QUESTION

Shortest breakdown paths in a small oxide cell: how many are lost at open side walls?

I am setting up a percolation model of a 10 nm by 10 nm SiO₂ simulation cell. The oxide is cut into cubic cells, L by L in the plane and n layers deep. A defective cell conducts to the cell directly above it and to the eight cells around that one, so there are 9 possible steps from one layer to the next. With periodic side walls, two layers give 9L² shortest paths between the electrodes. With open side walls, steps that would leave the array are missing. What is the count for general n, and how can I check it without repeating the same bookkeeping?

ANSWER

For open side walls the number of shortest paths is

N_open = (uᵀ T^(n−1) u)²

Here u is the column of L ones. T is the L by L tridiagonal matrix of ones: T[x,x′] = 1 if |x − x′| ≤ 1, and 0 otherwise. For two layers and L ≥ 2 this becomes

N_open = (3L − 2)²

Below are two derivations. The first builds paths layer by layer. The second takes a finished path as a rigid shape and counts the places where it fits.

CONVENTIONS

The layers are numbered 1 to n. The bottom electrode touches every cell of layer 1, and the top electrode touches every cell of layer n. In-plane positions are (x, y), with x and y running from 1 to L. Two cells in adjacent layers are linked if their x values differ by at most 1 and their y values differ by at most 1. Cells of the same layer may be linked too. No link skips a layer.

The length of a path is its number of cells. A path from electrode to electrode visits every layer, so it has at least n cells. A path of n cells has one cell in each layer and visits the layers in order. These are the shortest paths, and each is counted once, from bottom to top. I write m = n − 1 for the number of steps.

For periodic side walls I take L ≥ 3, so that the 9 upper neighbours of a cell are distinct. There are L² starting cells and 9 choices at each step, hence

N_per = 9ᵐ L²

ROUTE A: BUILD THE PATHS LAYER BY LAYER

Step A1. A recursion for partial paths.

Let c_k(x, y) be the number of paths that start anywhere in layer 1, take one cell per layer, and end at (x, y) in layer k. A path with one cell is its own starting point, so

c_1(x, y) = 1

A path that ends at (x, y) in layer k + 1 came from a linked cell (x′, y′) in layer k. The link rule is a condition on x times a condition on y, so

c_(k+1)(x, y) = Σ_x′ Σ_y′ T[x,x′] T[y,y′] c_k(x′, y′)

Positions outside the array do not occur in the sums. That is how the open walls enter.

Step A2. The two directions separate.

Define a column f_k of length L by f_1 = u and f_(k+1) = T f_k. Then f_k = T^(k−1) u. The claim is

c_k(x, y) = f_k(x) f_k(y)

It holds for k = 1, where both sides equal 1. If it holds for k, the recursion gives

c_(k+1)(x, y) = [Σ_x′ T[x,x′] f_k(x′)] [Σ_y′ T[y,y′] f_k(y′)] = f_(k+1)(x) f_(k+1)(y)

So it holds for every layer by induction.

Step A3. Sum over the end points.

A complete path may end at any cell of layer n. Therefore

N_open = Σ_x Σ_y f_n(x) f_n(y) = [Σ_x f_n(x)]² = (uᵀ Tᵐ u)²

This is the stated result.

Step A4. Evaluate the first few cases.

Multiplying u by T adds up each row of T. For L ≥ 2 the two end rows contain two ones and the other rows contain three:

T u = (2, 3, …, 3, 2)

The sum of the entries is 3(L − 2) + 2·2 = 3L − 2. Squaring gives the two-layer count.

For three layers, use the symmetry of T: uᵀT²u = (Tu)ᵀ(Tu). This is the sum of the squared entries of Tu:

uᵀ T² u = 3²(L − 2) + 2·2² = 3²L − 10

For four layers and L ≥ 4, one more multiplication gives

T² u = (5, 8, 9, …, 9, 8, 5)

and the product with Tu is

uᵀ T³ u = 2(2·5 + 3·8) + 3·9(L − 4) = 3³L − 40

Step A5. Check two layers by sorting the cells.

For L ≥ 2, the bottom layer has (L − 2)² interior cells with 9 upper neighbours each, 4(L − 2) edge cells with 6 each, and 4 corner cells with 4 each. The total is

9(L − 2)² + 6·4(L − 2) + 4·4 = [3(L − 2) + 4]² = (3L − 2)²

ROUTE B: SLIDE A RIGID SHAPE ACROSS THE CELL

Step B1. Separate the shape from its position.

A path is fixed by its starting cell (x, y) and two lists of steps, s = (s_1, …, s_m) for the x direction and t = (t_1, …, t_m) for the y direction. Each entry is −1, 0 or +1. The pair (s, t) is the shape of the path. In an unbounded plane there are 3ᵐ·3ᵐ = 9ᵐ shapes.

Step B2. Count the positions where a shape fits.

Let S_0 = 0 and S_k = s_1 + … + s_k. These are the x displacements from the start. Let M be the largest and μ the smallest of S_0, …, S_m, and define the span

r(s) = M − μ

The path stays between the two x walls if x + μ ≥ 1 and x + M ≤ L. Thus x runs from 1 − μ to L − M, which is L − r(s) positions if r(s) ≤ L, and none otherwise. Write

(L − r)₊ = max(0, L − r)

For example, the steps (+1, 0, +1) give displacements 0, 1, 1, 2. The span is 2, and a cell of width L ≥ 2 has L − 2 starting positions for it.

The same count applies to y and t. The choice of x does not restrict the choice of y, because the array is a square with sides along x and y. The shape (s, t) therefore fits in (L − r(s))₊ (L − r(t))₊ places.

Step B3. Sum over all shapes.

The lists s and t are chosen independently, so

N_open = Σ_s Σ_t (L − r(s))₊ (L − r(t))₊ = Q²

with

Q = Σ_s (L − r(s))₊

The count is now expressed through spans, with no recursion over layers.

Step B4. Recognise the matrix expression.

For d = −1, 0, +1 let E_d be the L by L matrix with E_d[x,x′] = 1 if x′ = x + d, and 0 otherwise. Then T = E_(−1) + E_0 + E_(+1).

Take the product E_(s_1) E_(s_2) … E_(s_m). Its entry [x,x′] equals 1 if x′ = x + S_m and every position x + S_k lies between 1 and L. Otherwise it is 0. The sum of all its entries is the number of allowed starting positions, which step B2 found to be (L − r(s))₊.

Expanding Tᵐ = (E_(−1) + E_0 + E_(+1))ᵐ gives one such product for each list s. Adding all entries on both sides yields

uᵀ Tᵐ u = Σ_s (L − r(s))₊ = Q

Hence N_open = (uᵀ Tᵐ u)², as in Route A.

Step B5. Obtain the deficit without multiplying matrices.

No span exceeds m. If L ≥ m, each bracket L − r(s) is at least zero and the subscript + can be dropped:

Q = 3ᵐ L − D_m, with D_m = Σ_s r(s)

The number D_m is the loss along one direction. For m = 1 the three steps have spans 1, 0 and 1, so D_1 = 2 and Q = 3L − 2. This gives (3L − 2)² again.

For larger m, give each of the 3ᵐ lists the same probability. The steps are then independent and identically distributed. Spitzer's identity for such steps with finite mean states

⟨max(0, S_1, …, S_m)⟩ = Σ_(k=1…m) ⟨max(0, S_k)⟩ / k

Reversing the sign of every step turns M into −μ and leaves the probabilities unchanged. The mean span is therefore twice the mean of M. The same symmetry gives 2⟨max(0, S_k)⟩ = ⟨|S_k|⟩. So

⟨r⟩ = Σ_(k=1…m) ⟨|S_k|⟩ / k

Let A_k be the sum of |s_1 + … + s_k| over all 3ᵏ lists of k steps. Then ⟨|S_k|⟩ = A_k/3ᵏ, and multiplying the mean span by the number of lists gives

D_m = Σ_(k=1…m) 3^(m−k) A_k / k

The first three sums follow from counting the end points:

• One step: ±1 once each, so A_1 = 2.
• Two steps: ±2 once each and ±1 twice each, so A_2 = 2(2 + 2) = 8.
• Three steps: ±3 once each, ±2 three times each and ±1 six times each, so A_3 = 2(3 + 6 + 6) = 30.

Insert them:

D_2 = 3·2 + 8/2 = 10
D_3 = 3²·2 + 3·8/2 + A_3/3 = 40

These are the numbers that Route A obtained from the matrix products.

Step B6. Check a case where the bracket matters.

Take L = 2. One list has span 0 and fits in two positions. A list with span 1 keeps its displacements within {0, 1} or within {−1, 0}. Each set allows 2ᵐ lists, including the list of zeros, so there are 2(2ᵐ − 1) lists with span 1, and each fits in one position. Lists with larger spans contribute nothing. The sum is

Q = 2 + 2(2ᵐ − 1) = 2^(m+1)

In the matrix form, T is the 2 by 2 matrix of ones. Each multiplication by T doubles u, so uᵀTᵐu = 2·2ᵐ, which agrees. For m = 3 this is 16, whereas dropping the subscript + would give 3³·2 − D_3 = 14. The condition L ≥ m in step B5 is therefore needed here.

THE DEFICIT

For L ≥ 3 and L ≥ m, the number of missing paths is

N_per − N_open = (3ᵐL)² − (3ᵐL − D_m)² = 2·3ᵐ L D_m − D_m²

For two layers this is 4(3L − 1). The surviving fraction is

N_open / N_per = [1 − D_m/(3ᵐ L)]²

At fixed n the deficit grows in proportion to L to leading order, like the length of the side walls, while the total grows as L². The fraction therefore tends to 1 as L grows.

NUMBERS FOR YOUR CELL

I assume a cubic cell edge of 1 nm. This is a model parameter, so the results below belong to the model. The 10 nm side then gives L = 10.

n = 2 (thickness 2 nm)
  uᵀTu = 28
  open: 784 paths; periodic: 900 paths
  surviving fraction: 0.871

n = 3 (thickness 3 nm)
  uᵀT²u = 80
  open: 6400 paths; periodic: 8100 paths
  surviving fraction: 0.790

n = 4 (thickness 4 nm)
  uᵀT³u = 230
  open: 52900 paths; periodic: 72900 paths
  surviving fraction: 0.726

Over these three thicknesses the surviving fraction falls as layers are added.

The surviving fraction rises with L for every thickness shown, and the curves for more layers stay lower. Plotted is N_open / N_per against the number L of cells along one side, with n held at 2, 3 or 4; only whole values of L correspond to real arrays. The vertical line marks your cell at L = 10.

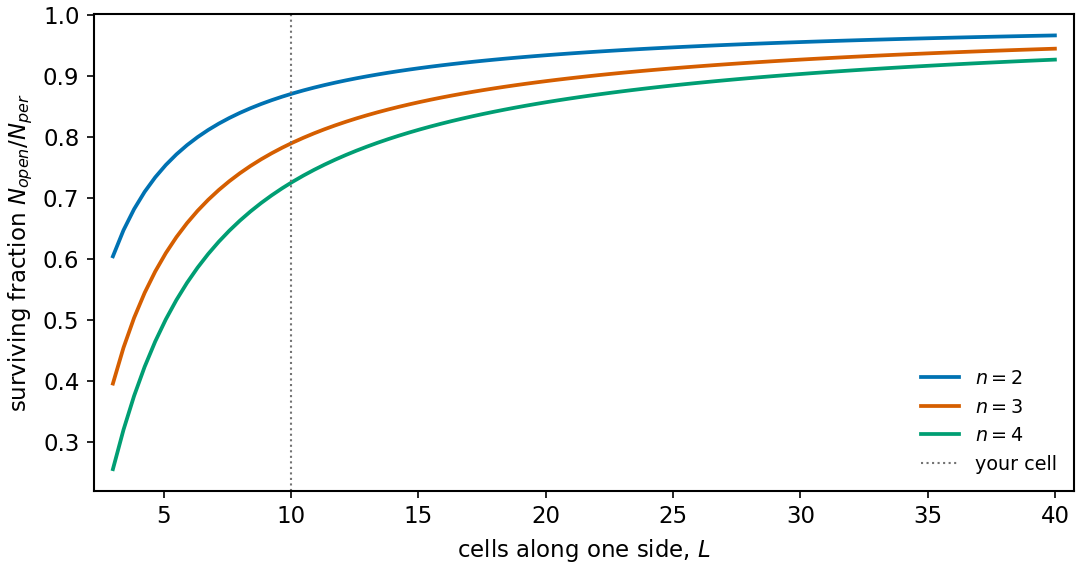

WHAT THE DEFICIT DOES TO THE BREAKDOWN PROBABILITY

Let each cell be defective with probability p, independently of the others. Breakdown means that linked defective cells join the electrodes. Fewer than n defects cannot do this, because every layer needs one. A set of n defects does it if it forms a shortest path, and different shortest paths are different sets of cells. All other breakdown configurations contain at least n + 1 defects. At fixed L and n, as p → 0,

P = N pⁿ + O(p^(n+1))

where N is N_open or N_per according to the walls.

The case L = 2, n = 2 with open walls can be solved in full. Every cell of one layer is linked to every cell of the other, so breakdown needs at least one defect in each layer:

P = [1 − (1 − p)⁴]²

For small p this starts as (4p)², and the path count is (3·2 − 2)² = 4².

On a Weibull plot the ordinate is ln(−ln(1 − P)). For p → 0 it approaches ln N + n ln p. At equal p, replacing periodic by open walls shifts it by

ln(N_open / N_per)

For your cell the limiting shift is −0.138 for n = 2, −0.236 for n = 3 and −0.321 for n = 4.

At equal failure probability, N_open p_openⁿ = N_per p_perⁿ to leading order. In the limit of small failure probability,

p_open / p_per = (N_per / N_open)^(1/n)

This ratio is 1.07 for n = 2, 1.08 for n = 3 and 1.08 for n = 4. The open cell needs the larger defect probability because it offers fewer shortest paths.

WHAT EACH ROUTE USES

Both routes assume:

• Electrodes that touch all cells of the outer layers.
• No links that skip a layer.
• The 9-neighbour rule between adjacent layers.
• A square array with walls along x and y.

Route A uses:

• The number of ways to reach a cell is the sum over its linked cells in the layer below. This is the recursion of step A1.
• The link rule is a product of an x rule and a y rule, and the starting count is a product as well. The induction in step A2 uses both.
• L ≥ 4 for the written form of T²u. The general matrix formula holds for every L ≥ 1.

Route B uses:

• The same steps are available at every position, apart from the walls. This allows a shape to be moved without changing it.
• The array has no holes. The largest and smallest displacements then decide whether a shape fits.
• L ≥ m for the formula with D_m. The sum with (L − r)₊ holds for every L ≥ 1.
• Equal weights for all step lists when Spitzer's identity is used. Steps B1 to B4 do not need that identity.

The comparison with periodic walls adds L ≥ 3. The breakdown probability adds independent defects with equal p and the limit p → 0 at fixed L and n.